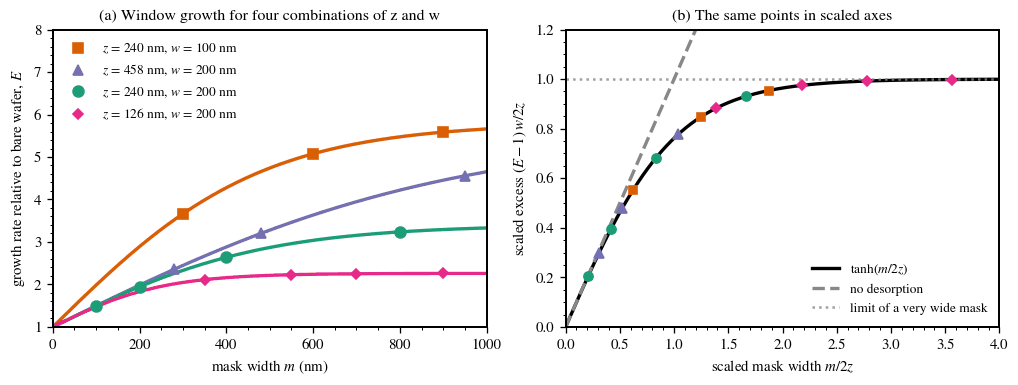

Cover the legend in panel (a). The curves are calculated for GaAs growing in long windows of width $w$ between mask stripes of width $m$. Atoms landing on the mask diffuse a typical length $z$ before they desorb; those that reach a window are built in. One curve belongs to a 100 nm window, the other three to 200 nm windows. **Which is the narrow window? Order the other three by $z$. Which of them has the same $z$ as the narrow one?**

**Reasoning**

Start at the left edge. Beside a very narrow mask almost every atom reaches a window, so $E-1\approx m/w$, whatever $z$ is. The initial slope therefore reveals the window width: one curve leaves twice as steeply as the rest, and that is the 100 nm window.

The other three start together and separate as desorption takes its share. The sooner a curve bends away, the shorter its $z$: diamonds, then circles, then triangles.

For the last question, measure heights from $E=1$, not from zero. At equal $z$, halving $w$ doubles this excess at every mask width. Try $m=400$ nm: only the circles' curve lies at half the height of the squares'.

Panel (b) combines both clues. With the axes scaled by $z$ and $w$, all four patterns fall on one curve.

**A new case**

Suppose a 600 nm mask beside a 150 nm window gives $E=3.0$. What is $z$?

In panel (b), height divided by horizontal position is $(E-1)\,w/m$, the fraction of mask atoms that reach a window. Here it is $2.0\times150/600=0.5$. Lay a ruler from the origin through the point $(2.0,\,1.0)$ and read the horizontal position $h$ where it cuts the black curve. Then $z=m/2h$, which should come out near 160 nm.

This is an effective length: a barrier at the mask edge would shorten it, and atoms returning through the gas would invalidate the reading.